Auger suppression in an excluding N⁺/ν HgCdTe photoconductor: finding doping, intrinsic density and Auger lifetime

MODEL AND CONVENTIONS

A ν layer (weakly n-type) of length L lies between an N⁺ contact at x = 0 and a hole-collecting contact at x = L. The N⁺ contact is positive, so holes drift towards x = L, and it injects no holes. The current density J is positive along +x, and q is the positive elementary charge. The premises are one-dimensional drift without diffusion, constant mobilities μₙ and μₚ, local neutrality with ionised donors of density N_d, nondegenerate carriers, and Auger-1 as the sole generation and recombination process, with a field-independent coefficient. The intrinsic density is n_i. The time τ_i is the small-signal Auger-1 lifetime of intrinsic material.

STATEMENT

Exclusion lowers the electron density from n₀ = N_d/2 + √(N_d²/4 + n_i²) to N_d. The Auger-1 generation rate, counted without recombination, falls from n₀/(2τ_i) to N_d/(2τ_i).

Three quantities determine the three unknowns N_d, n_i and τ_i:
σ₀, the limit of JL/V for J → 0, where V is the voltage across the layer;
σₓ, the limit of JL/V for J → ∞;
J_h, the limit for J → ∞ of the hole current density at x = L.

With b = μₙ/μₚ and r = σ₀/σₓ,

N_d = σₓ/(qμₙ)
f = n₀/N_d = (br + 1)/(b + 1)
n_i = N_d √(f(f − 1))
τ_i = Lσₓ/(2μₙJ_h).

PROBLEM

The following values, made for this exercise and rounded as data are, represent the output of a carrier-resolved device calculation at 190 K, extrapolated to the two current limits. The layer length is 30 µm.

σ₀ = 21.1 S/cm, relative standard uncertainty u₀ = 1 %
σₓ = 3.20 S/cm, relative standard uncertainty uₓ = 1 %
J_h = 0.240 A/cm², relative standard uncertainty u_h = 2 %

The three errors are independent. The mobilities are assumed parameters, taken without error: μₙ = 40000 cm²/(V s) and μₚ = 400 cm²/(V s). Find N_d, n_i, τ_i and the suppression factor f, with their uncertainties.

SOLUTION

The conductivity ratio is r = 6.59, and b = 100. The formulas give, with relative standard uncertainties in brackets:

N_d = 4.99 × 10¹⁴ cm⁻³ (1.0 %)
f = 6.54 (1.4 %)
n_i = 3.00 × 10¹⁵ cm⁻³ (1.1 %)
τ_i = 5.00 × 10⁻⁷ s (2.2 %)

The generation rate falls from 3.26 × 10²¹ cm⁻³ s⁻¹ (2.4 %) to 4.99 × 10²⁰ cm⁻³ s⁻¹ (2.0 %). These results belong to the model with the assumed mobilities.

PROOF

1. Equilibrium. Neutrality gives n = N_d + p, and mass action gives n₀p₀ = n_i². The positive root of n₀(n₀ − N_d) = n_i² is the stated n₀.

2. Rate law. Auger-1 recombination is proportional to n²p, and its inverse, impact generation by electrons, is proportional to n. Detailed balance fixes their ratio, so the net generation rate is

g = n(n_i² − np)/(2n_i²τ_i).

For n = p = n_i + δ, the first-order result is g = −δ/τ_i, which confirms the prefactor. The generation term alone is n/(2τ_i).

3. Hole transport. The local conductivity is σ = q[μₙ(N_d + p) + μₚp], and the field is E = J/σ. Holes carry the fraction w = qμₚp/σ of the current. Continuity gives

J dw/dx = qg, with p = 0 at x = 0.

Since w rises with p and g is positive for p < p₀, p rises from zero towards p₀ without crossing it. The density depends on x and J through x/J alone.

4. Small current. For J → 0, x/J → ∞ at every x > 0, so p → p₀ there. Hence

σ₀ = q(μₙn₀ + μₚp₀).

5. Large current. The hole flux obeys μₚpE ≤ Ln₀/(2τ_i), because g ≤ n₀/(2τ_i). Also E ≥ J/σ₀, because σ ≤ σ₀. Therefore

p ≤ Ln₀σ₀/(2τ_iμₚJ) → 0.

It follows that n → N_d, σₓ = qμₙN_d and J_h = qLN_d/(2τ_i).

6. Inversion. The expression for σₓ gives N_d. Dividing σ₀ by σₓ and using p₀ = n₀ − N_d gives r = f + (f − 1)/b, which is solved by the stated f. Then n_i² = n₀p₀ = N_d²f(f − 1). Eliminating N_d from J_h gives τ_i.

CURRENT PEAK AND NEGATIVE DIFFERENTIAL RESISTANCE

The factor f compares generation terms. The net rate g is zero in equilibrium, because recombination balances generation. With p = n − N_d and n_i > N_d, setting dg/dn = 0 gives the maximum at

n_m = [N_d + √(N_d² + 3n_i²)]/3.

The ratio of this maximum to the floor N_d/(2τ_i) is

M = n_m[n_i² − n_m(n_m − N_d)]/(n_i²N_d).

Here M = 2.68, which is smaller than f. For N_d/n_i → 0, M approaches 2n_i/(3√3 N_d).

Consider an extraction diode with the same layer, in which p is uniform and falls steadily with reverse bias, and whose terminal current density is qLg. Its current rises to M times the floor and then drops to qLN_d/(2τ_i). The falling part is a region of negative differential resistance.

As holes are removed, from right to left, the net rate g climbs from zero at equilibrium to a maximum of 2.68 times the floor and then drops to the floor, whereas the generation term n/(2τ_i) falls steadily from 6.54 times the floor. Both rates are plotted in units of N_d/(2τ_i) against p/N_d, from complete exclusion at p = 0 to equilibrium at the right edge, with n_i/N_d = 6.02 held fixed.

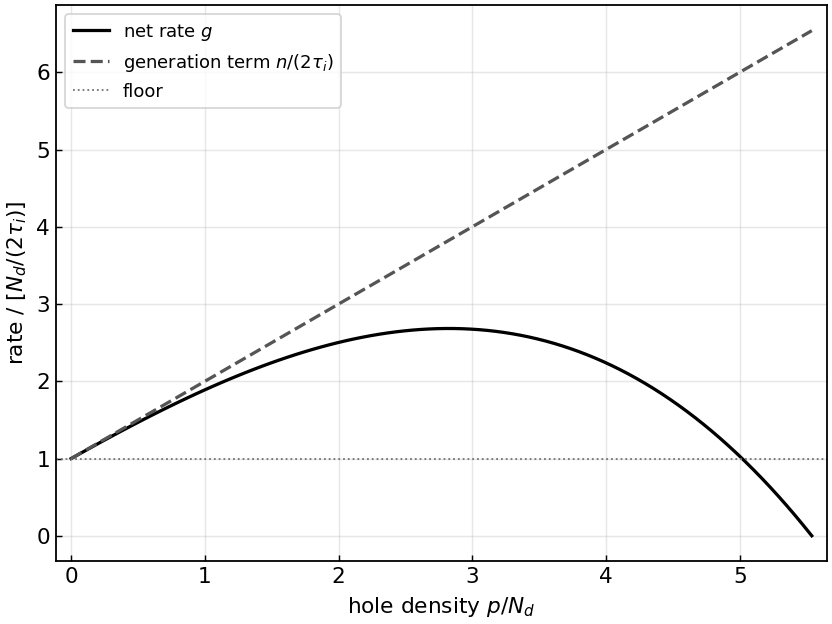

In the photoconductor, the terminal current also contains the electron drift current. With ξ = x/J, the voltage is V = J² ∫ dξ/σ(ξ), taken from 0 to L/J, so

dV/dJ = V/J + [V/J − L/σ(L)],

where σ(L) is the conductivity at x = L. Since σ is largest at x = L, L/σ(L) ≤ V/J. Hence dV/dJ ≥ V/J > 0, and this two-terminal model has no negative differential resistance. Its hole current at x = L nevertheless approaches J_h from above: for small p,

g = [N_d/(2τ_i)][1 + (1 − N_d²/n_i²)p/N_d],

and p at fixed x falls as 1/J.

PROPAGATION OF ERRORS

Let ε₀, εₓ and ε_h be the small relative errors of σ₀, σₓ and J_h. To first order,

δN_d/N_d = εₓ
δf/f = (k/f)(ε₀ − εₓ), with k = br/(b + 1)
δn_i/n_i = Aε₀ + (1 − A)εₓ, with A = k(2f − 1)/[2f(f − 1)]
δτ_i/τ_i = εₓ − ε_h.

The third line follows from ln n_i = ln N_d + ½ ln f + ½ ln(f − 1). Independence of the data errors then gives the relative standard uncertainties

u(N_d) = uₓ
u(f) = (k/f)√(u₀² + uₓ²)
u(n_i) = √[A²u₀² + (1 − A)²uₓ²]
u(τ_i) = √(uₓ² + u_h²).

Here A = 1.09 and 1 − A = −0.0886. An error in σₓ therefore enters n_i with less than a tenth of the weight of an equal relative error in σ₀. For r → ∞ at fixed b, A → 1 and the weight of εₓ vanishes.

The inferred parameters share data errors. The relative errors of N_d and τ_i have covariance uₓ² and correlation coefficient uₓ/√(uₓ² + u_h²) = 0.447. Generation rates are therefore best written in terms of the data:

N_d/(2τ_i) = J_h/(qL)
n₀/(2τ_i) = fJ_h/(qL).

Their relative uncertainties are u_h and √[(k/f)²(u₀² + uₓ²) + u_h²]. A common scale factor in both mobilities leaves b, f and both generation rates unchanged, while N_d, n_i and τ_i change by the reciprocal of that factor.